Field-induced second harmonic from a depletion layer

Fixed charge in a passivation film sets up a static field in the silicon beneath it. This field removes the inversion symmetry of the crystal and lets it radiate at twice the frequency of an incident laser. We derive the reflected amplitude for a depletion layer, find when it measures the band bending and when the surface field, and evaluate it for a model of Si passivated by Al₂O₃.

1. Premises and conventions

SI units are used, and e is the positive elementary charge. A field of angular frequency ω is the real part of its complex amplitude times exp(−iωt). The results hold under the following premises.

(a) Geometry. Silicon fills z > 0, with a (001) surface and with x and y along cubic axes. A uniform Al₂O₃ film lies on the side z < 0, with air beyond it.

(b) Charge. The film carries a fixed charge −eN_f per unit area. There is no gate, no static field in the air, and no trapped or light-generated charge. The silicon is n-type with uniform donor density N_D, so the negative charge repels the majority carriers.

(c) Depletion approximation. The donors are fully ionised. The layer 0 < z < W contains no free carriers, and the silicon beyond it is neutral. This requires the surface densities of both electrons and holes to be small compared with N_D, which excludes accumulation and inversion.

(d) Optics. All media are nonmagnetic. The silicon has relative permittivities ε_s for static fields, ε₁ at ω and ε₂ at 2ω, all independent of depth and field. An s-polarised plane wave of amplitude E₀ arrives from the air at an angle θ to the normal, in the xz plane. The harmonic does not act back on this wave.

(e) Source. The harmonic polarisation is local and linear in the static field, with a uniform susceptibility, and it resides in the silicon. Maxwell's equations are linear in their sources, so any field-independent source adds its own amplitude to the one found here. All amplitudes and intensities below refer to the field-induced part.

2. The static field

Let F(z) be the z component of the static field. In the depleted layer Gauss's law reads dF/dz = eN_D/(ε₀ε_s). The field vanishes in the neutral silicon, so F(W) = 0, and integration gives

F(z) = F₀(1 − z/W) for 0 < z < W, with F₀ = −eN_D W/(ε₀ε_s).   (1)

With no field in the air or in the bulk, the donor charge must cancel the film charge: N_D W = N_f. Therefore

W = N_f/N_D,   F₀ = −eN_f/(ε₀ε_s).   (2)

F₀ is negative because the field points from the donors toward the film. The band bending ψ_s, defined as the surface potential minus the bulk potential, is the integral of F from 0 to W:

ψ_s = F₀W/2 = −eN_f²/(2ε₀ε_s N_D).   (3)

3. The nonlinear source

Put k₀ = ω/c = 2π/λ, with λ the vacuum wavelength. The in-plane wave number q = k₀ sin θ is the same in every layer. Inside the silicon the fundamental wave is

E_y = t₁E₀ exp(iqx + ik₁z),   k₁ = k₀√(ε₁ − sin²θ),

where t₁ is the linear transmission coefficient for the electric field from the air through the film into the silicon. Square roots are taken with positive real part and non-negative imaginary part, so that no wave grows as it travels.

Inversion symmetry forbids a second-order dipole polarisation in the silicon bulk. A third-order term with two optical fields and one static field is allowed. With the optical field along y and the static field along z, its component i is proportional to the tensor element χ_iyyz. The mirror x → −x makes χ_xyyz vanish, and the mirror y → −y makes χ_yyyz vanish. The remaining polarisation points along z and equals ε₀χ₃F E_y². This defines χ₃ as the zyyz element with all degeneracy factors included.

The polarisation oscillates at Ω = 2ω and varies along the surface as exp(iQx), with Q = 2q. Its depth dependence is

P(z) = ε₀χ₃ t₁²E₀² F(z) exp(2ik₁z).   (4)

4. The wave equation at the harmonic

A polarisation along z drives the p-polarised field components E_x, E_z and H_y. Write H for H_y and drop the common factor exp(iQx − iΩt). The x and z components of the Ampère–Maxwell law give

E_x = (dH/dz)/(iΩε₀ε₂),   E_z = −(QH/Ω + P)/(ε₀ε₂).   (5)

The y component of Faraday's law is dE_x/dz − iQE_z = iΩμ₀H. Insert (5), multiply by iΩε₀ε₂ and use μ₀ε₀ = 1/c²:

d²H/dz² + k₂²H = QΩP(z),   (6)

where k₂² = ε₂Ω²/c² − Q², that is, k₂ = 2k₀√(ε₂ − sin²θ). Thus k₁ and k₂ are the z components of the wave vectors in silicon at ω and at 2ω.

5. The wave that leaves the sample

Multiply (6) by exp(ik₂z). The left side becomes a total derivative:

d/dz [(dH/dz − ik₂H) exp(ik₂z)] = QΩP(z) exp(ik₂z).   (7)

Beyond z = W there is no source and no wave arrives from the bulk. There H is proportional to exp(ik₂z), so the bracket in (7) vanishes at z = W.

At z = 0, split the field into a wave of amplitude A travelling toward the film and a wave of amplitude B travelling into the silicon. Then H = A + B and dH/dz = ik₂(B − A), and the bracket equals −2ik₂A. Integrating (7) from 0 to W gives

A = [QΩ/(2ik₂)] ∫₀^W P(z) exp(ik₂z) dz.   (8)

The film and the air contain no source, no harmonic arrives from the air, and H and E_x are continuous at each interface. By (5), E_x contains no term in P. These are the boundary conditions for a plane wave of amplitude A striking the film from the silicon side. The magnetic amplitude in the air is therefore t₂A, where t₂ is the linear p-polarised transmission coefficient for H at 2ω. We define the reflected electric amplitude as E_R = t₂A/(ε₀c).

Now insert (1) and (4) into (8), and use QΩ/c = 4k₀² sin θ:

E_R = C χ₃ E₀² F₀ S,   C = −2i t₂t₁² k₀² sin θ/k₂,   (9)

S = ∫₀^W (1 − z/W) exp(iKz) dz,   K = 2k₁ + k₂.   (10)

The wave numbers add because a contribution from depth z collects the factor exp(2ik₁z) on the way in and exp(ik₂z) on the way out. The real part of K sets how fast the phase turns with depth, and its imaginary part sets the attenuation. The factor C contains the film's optical effect and, by premise (d), does not depend on F₀ or W. The length S carries the shape of the field profile.

6. The depth integral

Integrate (10) by parts. The factor 1 − z/W equals 1 at the surface, vanishes at W and has derivative −1/W, so

S = −1/(iK) + [1/(iKW)] ∫₀^W exp(iKz) dz.

The remaining integral is [exp(iKW) − 1]/(iK). With −1/i = i and i² = −1 we obtain the result:

S = i/K + [1 − exp(iKW)]/(K²W),

E_R = C χ₃ E₀² F₀ {i/K + [1 − exp(iKW)]/(K²W)}.   (11)

The first term comes from the abrupt start of the source at the surface. The second comes from the field gradient across the layer.

7. Thin and thick layers

For |K|W ≪ 1, expand the exponential in (11). Its linear term cancels i/K and leaves

S = (W/2)(1 + iKW/3 + …).   (12)

To bound the correction, note that Im K ≥ 0 implies |exp(iKz) − 1| ≤ |K|z. Used in (10), this gives |S − W/2| ≤ |K|W²/6, a fraction |K|W/3 of W/2. Hence F₀S tends to F₀W/2 = ψ_s. A thin layer radiates in phase and measures the band bending. By (3), its intensity |E_R|² scales as N_f⁴/N_D².

For |K|W ≫ 1, use |1 − exp(iKW)| ≤ 2 in (11):

|S − i/K| ≤ 2/(|K|²W).   (13)

This is a fraction 2/(|K|W) of 1/|K|. Hence F₀S tends to iF₀/K. A thick layer measures the surface field. By (2), its leading intensity scales as N_f² and is independent of doping.

Both bounds contain |K|W. The crossover is therefore set by the length 1/|K|, and the thick limit is reached even without absorption, because contributions from deeper regions cancel by their phases.

8. Sensitivity to the fixed charge

At fixed N_D, both W and F₀ are proportional to N_f. From (1) and (11),

F₀S = −[eN_D/(ε₀ε_s)] {iW/K + [1 − exp(iKW)]/K²}.

The derivative of the expression in braces with respect to W is i[1 − exp(iKW)]/K, and the expression itself equals WS. The local exponent of the intensity is thus

m = d ln|E_R|²/d ln N_f = 2 Re{i[1 − exp(iKW)]/(KS)}.   (14)

For a thin layer, S → W/2 gives m → 4. For a thick layer, S → i/K gives m ≈ 2 Re[1 − exp(iKW)]. This oscillates with W and settles at 2 once W Im K is also large.

9. Numerical illustration

Take λ = 800 nm, θ = 45° and a temperature T = 300 K. The static dielectric constant of Si is ε_s = 11.7 (compiled value, Ioffe Institute). The following model parameters are assumed, and the results belong to this model:

Donor density: N_D = 10¹⁸ cm⁻³
Density of negative fixed charges: N_f = 2 × 10¹² cm⁻²
Intrinsic carrier density: n_i = 10¹⁰ cm⁻³
Refractive index at ω: √ε₁ = 3.7 + 0.01i
Refractive index at 2ω: √ε₂ = 5.6 + 0.4i

Equations (2) and (3) give W = 20 nm, F₀ = −3.09 × 10⁵ V/cm and ψ_s = −0.309 V.

To check premise (c), put v = e|ψ_s|/(k_B T) = 12.0, with k_B the Boltzmann constant. Boltzmann statistics give a surface electron density N_D exp(−v) = 6.4 × 10¹² cm⁻³ and a surface hole density (n_i²/N_D) exp(v) = 1.6 × 10⁷ cm⁻³. Both are far below N_D, so the surface is depleted and not inverted.

Equation (10) gives K = (0.144 + 0.00649i) nm⁻¹. The crossover length is 1/|K| = 6.92 nm, much shorter than the attenuation length 1/Im K = 154 nm. With |K|W = 2.89, the layer lies between the two limits:

Full result (11): |S| = 7.60 nm, phase of S = 52.0°
Thin limit W/2: |S| = 10 nm, phase of S = 0°
Thick limit i/K: |S| = 6.92 nm, phase of S = 87.4°

The factor Cχ₃E₀² cancels in ratios. The thin formula predicts 1.73 times the intensity given by (11), and the thick formula 0.830 times that intensity. By (14), the intensity varies locally as N_f to the power m = 2.98.

A calibrated amplitude measurement on this model would return |F₀S| = 0.235 V. Read with the thin formula, this value understates the true |ψ_s| of 0.309 V. Read with the thick formula, it gives a charge density N_f|KS| = 2.20 × 10¹² cm⁻², which overstates the assumed N_f by 9.8 percent.

The plot below shows the magnitude of the depth integral S against the depletion width W, with K held at its value for λ = 800 nm and θ = 45°. The full result (11) follows the thin limit W/2 for W below about 1/|K| = 6.92 nm and approaches the thick limit 1/|K| with decaying oscillations at large W. The model layer, W = 20 nm, lies in the crossover, where |S| is below the thin limit and slightly above the thick one.

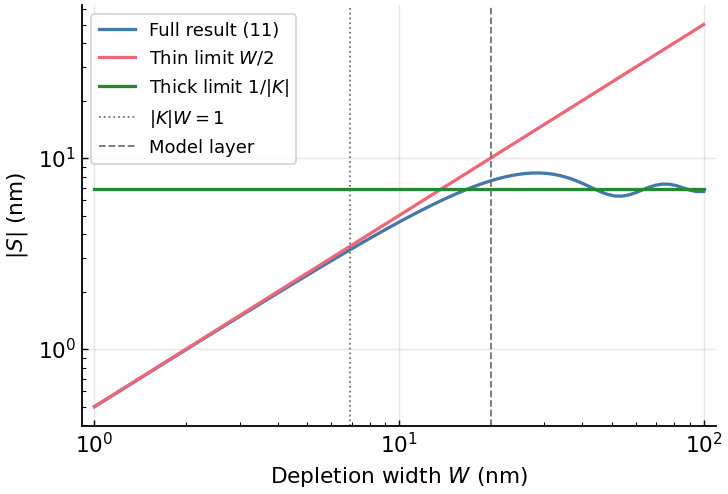

